# Ion–ion afterglow in I₂: when does recombination control the decay, and when does diffusion?

**Question.** I am modelling an I₂ afterglow between two parallel plates. The electrons are gone, and I⁺ and I⁻ are the charge carriers. They diffuse to the plates and recombine with each other. I assume the fundamental diffusion mode and average the recombination over the volume. How does the density $n(t)$ scale with initial density, pressure, gap and rate coefficient? What are the limiting forms with their first corrections, where are the crossovers, and what numbers come out for a typical set of inputs?

---

## Answer

With $n$ the volume-averaged density of either ion,

$$n(t)=\frac{n_0e^{-\nu t}}{1+\beta\,(1-e^{-\nu t})},\qquad \beta=\frac{\kappa n_0}{\nu},\qquad \nu=\frac{D_{ii}}{\Lambda^2},\qquad \kappa=\frac{\pi^2}{8}K .$$

Here $K$ is the local recombination coefficient, $\Lambda=L/\pi$ for a gap $L$, and the factor $\pi^2/8$ comes from averaging $n^2$ over the mode. The number $\beta$ decides the regime. The density $n_*=\nu/\kappa$ marks the crossover.

### Premises and derivation

The model has singly charged I⁺ and I⁻, no ion conversion, no detachment and no ionization. The plates are wide, the density vanishes at $x=\pm L/2$, and the plasma is quasineutral, so both local densities equal $N_i(x,t)$. The fluxes are

$$\Gamma_\pm=-D_\pm N_i'\pm\mu_\pm N_iE .$$

Both species have the same density and the same recombination loss. Subtracting their continuity equations gives $(\Gamma_+-\Gamma_-)'=0$. Symmetry makes both fluxes zero at the midplane, so $\Gamma_+=\Gamma_-$ everywhere. This fixes the field:

$$E=\frac{D_+-D_-}{\mu_++\mu_-}\,\frac{N_i'}{N_i}.$$

Inserting it into either flux gives $\Gamma=-D_{ii}N_i'$ with

$$D_{ii}=\frac{\mu_+D_-+\mu_-D_+}{\mu_++\mu_-}.$$

The local balance is therefore $\partial_tN_i=D_{ii}N_i''-KN_i^2$. Now take the shape $N_i=n_c(t)\cos(x/\Lambda)$ as a closure and average over the gap. Since $\langle\cos\rangle=2/\pi$ and $\langle\cos^2\rangle=1/2$,

$$\frac{\langle N_i^2\rangle}{\langle N_i\rangle^2}=\frac{\pi^2}{8},\qquad \frac{dn}{dt}=-\nu n-\kappa n^2 .$$

The substitution $w=1/n$ turns this into $\dot w=\nu w+\kappa$, whose solution is the formula at the top. If you work with the midplane density $n_c=\pi n/2$ instead, the coefficient becomes $\pi K/4$ and $\beta$ keeps its value.

### Dimensional analysis

The quantities are $n,\,n_0,\,t,\,D_{ii},\,L,\,K$. The local balance is unchanged under $N_i\to\lambda N_i$, $K\to K/\lambda$, so density counts as a dimension of its own beside length and time. Six quantities and three dimensions leave three groups:

$$y=\frac{n}{n_0},\qquad \tau=\nu t,\qquad \beta=\frac{\kappa n_0}{\nu}.$$

The solution allows one more reduction. Measure density in units of $n_*$, with $u=n/n_*=\beta y$:

$$u=\frac{1}{e^{\tau+\tau_0}-1},\qquad \tau_0=\ln\!\left(1+\frac1\beta\right).$$

Every initial density thus lies on one curve, and $\beta$ sets the starting point on it. Equivalently,

$$\ln\!\left(1+\frac{n_*}{n}\right)=\nu t+\tau_0 ,$$

which is a straight line in time through both regimes.

### Limits and leading corrections

**Small $n_0$ or small $K$ ($\beta\ll1$).** Expanding the denominator gives

$$y=e^{-\tau}\left[1-\beta(1-e^{-\tau})+O(\beta^2)\right].$$

Diffusion sets the decay, and recombination lowers the late amplitude by the fraction $\beta$. Large $\nu$ at fixed $\kappa n_0$ is the same limit.

**Large $n_0$ or large $K$ ($\beta\gg1$ at fixed $\tau>0$).** Write $u=1/(e^\tau-1+e^\tau/\beta)$ and expand in $1/\beta$:

$$n=\frac{n_*}{e^{\tau}-1}\left[1-\frac{e^\tau}{\beta(e^\tau-1)}+O(\beta^{-2})\right].$$

The leading term does not contain $n_0$. Raising the initial density leaves it unchanged, while raising $K$ lowers it as $1/K$. The correction is small when $\beta(1-e^{-\tau})\gg1$, so the start of the decay is excluded.

**Small $\nu$ (wide gap or slow diffusion).** Hold $s=\kappa n_0t$ fixed and expand in $\tau$. The numerator is $1-\tau$ and the denominator $1+s-s\tau/2$, to first order. Hence

$$y=\frac{1}{1+s}\left[1-\tau\,\frac{2+s}{2(1+s)}+O(\tau^2)\right].$$

The diffusive correction starts as $-\tau$ at small $s$ and tends to $-\tau/2$ at large $s$. It is halved because diffusion thins the plasma and so weakens the recombination that follows.

For $\beta\gg1$ there is a window $1/(\kappa n_0)\ll t\ll1/\nu$. There the leading term above, with $e^\tau-1\simeq\tau$, gives

$$n\simeq\frac{n_*}{\tau}=\frac{1}{\kappa t}.$$

The two ends of the window differ by the factor $\beta$.

**Short times.** Differentiating the rate equation once more gives

$$y=1-(1+\beta)\tau+\tfrac12(1+\beta)(1+2\beta)\tau^2+O(\tau^3).$$

**Long times.** With $e^{-\tau}$ as the small quantity,

$$y=\frac{e^{-\tau}}{1+\beta}\left[1+\frac{\beta}{1+\beta}e^{-\tau}+O(e^{-2\tau})\right].$$

The tail decays at the rate $\nu$ for any $\beta$. Extrapolated back to $t=0$ it gives $n_0/(1+\beta)=n_*\beta/(1+\beta)$, which stays below $n_*$ however large $n_0$ is.

**Mobility ratio.** Let both ions have the gas temperature $T$, so that the Einstein relation $D_\pm=\mu_\pm k_BT/e$ holds. With $r=\mu_-/\mu_+$,

$$D_{ii}=\frac{2D_+D_-}{D_++D_-}=\frac{2r}{1+r}D_+ .$$

For $r\gg1$ this is $2D_+(1-1/r+\dots)$. For $r\ll1$ it is $2D_-(1-r+\dots)$. The slower ion sets the rate, and the field at most doubles its diffusion coefficient.

### Where the crossovers lie

**In initial density.** The two loss rates are equal at the start when $\beta=1$, that is, when $n_0=n_*$.

**In time.** For $\beta>1$, recombination leads first. The losses become equal at $u=1$:

$$t_\times=\frac1\nu\ln\frac{2\beta}{1+\beta}<\frac{\ln2}{\nu}.$$

No initial density can extend the recombination-led phase beyond $\ln2/\nu$.

**In the slope.** The logarithmic decay rate is $-d\ln n/dt=\nu(1+u)$. It lies within a fraction $\epsilon$ of $\nu$ once $u\le\epsilon$. If $\beta>\epsilon$, this happens at

$$t_\epsilon=\frac1\nu\ln\!\left[\left(1+\frac1\epsilon\right)\frac{\beta}{1+\beta}\right].$$

A diffusion coefficient read from the slope before $t_\epsilon$ is too large by more than the fraction $\epsilon$.

**In the half-life.** Setting $y=1/2$ gives

$$t_{1/2}=\frac1\nu\ln\frac{2+\beta}{1+\beta}.$$

In units of $1/\nu$ this is $\ln2-\beta/2+\dots$ for small $\beta$ and $1/\beta-3/(2\beta^2)+\dots$ for large $\beta$.

**In the fate of the ions.** The share that reaches the plates is

$$f_w=\int_0^\infty y\,d\tau=\frac{\ln(1+\beta)}{\beta}.$$

It is $1-\beta/2+\dots$ for small $\beta$ and approaches $(\ln\beta)/\beta$ for large $\beta$. Half the ions recombine in the gas when $\beta=$ 2.51, which is a later crossover than $\beta=1$: a plasma that starts with equal losses soon becomes diffusion-led. The number of ions of one sign reaching each plate per unit area is $\tfrac12Ln_*\ln(1+\beta)$, so it grows logarithmically with $n_0$ at large $\beta$.

### Scaling with pressure, gap and temperature

Let $N=p/(k_BT)$ be the gas density, and let the products $\mu_\pm N$ and the coefficient $K$ be constants. Define $M=(\mu_+N)(\mu_-N)/(\mu_+N+\mu_-N)$. Then

$$\nu=\frac{2\pi^2M(k_BT)^2}{e\,p\,L^2},\qquad \beta=\frac{K n_0\,e\,p\,L^2}{16M(k_BT)^2}.$$

| Change, others fixed | $\nu$ | $n_*$ | $\beta$ |
|---|---|---|---|
| $p$ doubled | $\times1/2$ | $\times1/2$ | $\times2$ |
| $L$ doubled | $\times1/4$ | $\times1/4$ | $\times4$ |
| $T$ doubled at fixed $p$ | $\times4$ | $\times4$ | $\times1/4$ |
| $K$ doubled | $\times1$ | $\times1/2$ | $\times2$ |
| $n_0$ doubled | $\times1$ | $\times1$ | $\times2$ |

### Numbers for a model I₂ afterglow

Take $p=$ 10 Pa, $T=$ 400 K, $L=$ 5 cm and a mean initial density of 10¹⁶ m⁻³ for each ion. The transport and recombination data are assumed: $\mu_+N=$ 10²¹ m⁻¹ V⁻¹ s⁻¹, $\mu_-N=$ 1.4 × 10²¹ m⁻¹ V⁻¹ s⁻¹ and $K=$ 10⁻¹³ m³ s⁻¹. The results belong to this model.

- Diffusion: $D_{ii}=$ 0.0222 m² s⁻¹ and $\nu=$ 87.7 s⁻¹, so $1/\nu=$ 11.4 ms.
- Recombination: $1/(\kappa n_0)=$ 0.811 ms.
- Regime: $\beta=$ 14.1 and $n_*=$ 7.11 × 10¹⁴ m⁻³.
- Half-life: $t_{1/2}=$ 0.733 ms.
- Equal losses: $t_\times=$ 7.12 ms, below the bound $\ln2/\nu=$ 7.91 ms.
- Slope within the fraction $\epsilon=$ 0.1 of $\nu$: from $t_\epsilon=$ 26.6 ms on.
- Share reaching the plates: $f_w=$ 0.193, or 4.82 × 10¹³ ions of each sign per m² of each plate.
- Crossover gap: at the same $n_0$, $p$ and $T$, $\beta=1$ at $L=$ 1.33 cm.

The table sets the full formula beside three leading terms. All densities are in m⁻³.

| $t$ (ms) | full $n$ | $n_0/(1+\kappa n_0t)$ | $n_*/(e^{\nu t}-1)$ | $n_0e^{-\nu t}/(1+\beta)$ |
|---|---|---|---|---|
| 0.2 | 7.90 × 10¹⁵ | 8.02 × 10¹⁵ | 4.02 × 10¹⁶ | 6.52 × 10¹⁴ |
| 2 | 2.57 × 10¹⁵ | 2.88 × 10¹⁵ | 3.71 × 10¹⁵ | 5.57 × 10¹⁴ |
| 10 | 4.52 × 10¹⁴ | 7.50 × 10¹⁴ | 5.07 × 10¹⁴ | 2.76 × 10¹⁴ |
| 40 | 2.05 × 10¹³ | 1.99 × 10¹⁴ | 2.20 × 10¹³ | 1.99 × 10¹³ |

At 2 ms the small-$\nu$ form with its first correction gives 2.56 × 10¹⁵ m⁻³, within one per cent of the full formula.

The plot below shows the full formula and the three leading terms against time, for $p=$ 10 Pa, $T=$ 400 K, $L=$ 5 cm and $n_0=$ 10¹⁶ m⁻³. The full curve starts on the pure recombination form and ends on the exponential diffusion tail, with the losses equal at $t_\times=$ 7.12 ms. The form without $n_0$ fails at the start but then stays close to the full curve through the crossover and into the tail.

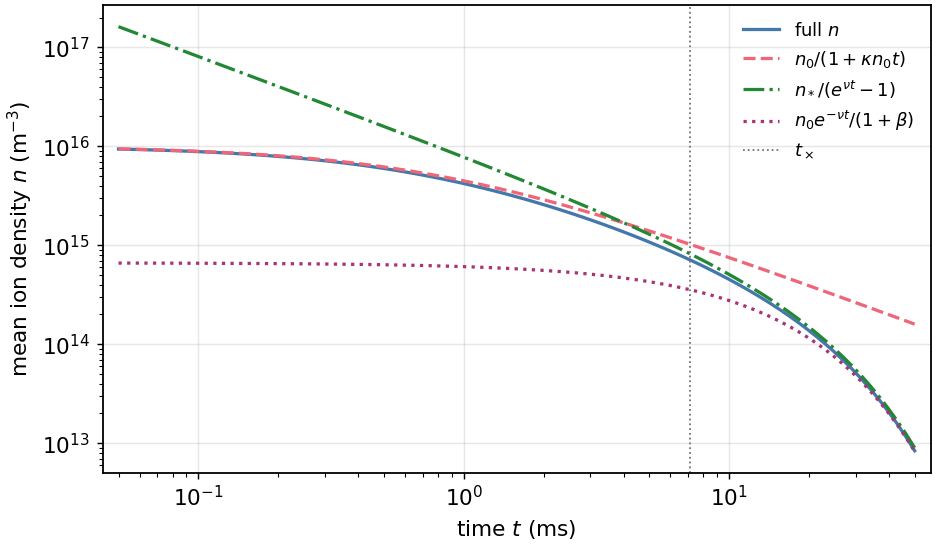

### Checking the premises

**Collisions.** Define the momentum-loss frequency of each ion by $\nu_m=e/(m\mu)$, and take $m=$ 127 amu. With the mean thermal speed $\sqrt{8k_BT/(\pi m)}$, the mean free paths are 0.188 mm for I⁺ and 0.263 mm for I⁻. Both are below a tenth of $\Lambda=$ 15.9 mm. The initial decay rate $\nu(1+\beta)$ is below a hundredth of either $\nu_m$, which supports fluxes without an inertia term.

**Quasineutrality.** Poisson's equation with the field above gives the relative charge excess

$$\frac{N_+-N_-}{N_i}=\frac{\delta}{\cos^3(x/\Lambda)},\qquad \delta=\frac{\varepsilon_0(D_--D_+)}{e(\mu_++\mu_-)\Lambda^2n_c}.$$

At 40 ms, $\delta=$ 3.90 × 10⁻⁵. The excess reaches one at a distance $\Lambda\arcsin\delta^{1/3}=$ 0.540 mm from the plates, so the quasineutral profile cannot extend to the plates themselves. Since $\delta\propto1/n$, this layer widens as the plasma decays.

**The fixed cosine shape.** The local balance can be solved at both ends of the $\beta$ scale, which tests the closure.

- *Weak recombination.* To first order in $K$, project $N_i^2$ on the fundamental mode. The projection coefficient is $2\langle\cos^3\rangle=8/(3\pi)$, where the averaged closure has $\pi/4$. The higher modes are driven as $e^{-2\tau}$ and have faster decay rates of their own, so they drop out of the tail. The late amplitude is then reduced by the fraction $32\beta/(3\pi^2)=$ 1.08 $\beta$, where the closure gives $\beta$.
- *No diffusion.* For $\nu=0$ each point follows $N_i=N_i(x,0)/[1+KN_i(x,0)t]$. At every interior point $KtN_i$ lies below one and tends to one, so $Ktn\to1$. The closure gives $Ktn\to8/\pi^2=$ 0.811. Recombination flattens the profile, while the closure keeps it peaked and so overstates the late recombination loss at a given mean density.

The structure to carry away is $u=1/(e^{\tau+\tau_0}-1)$. Above $n_*$ the plasma recombines, below $n_*$ it diffuses, and a dense start leaves a tail whose amplitude is set by $n_*$.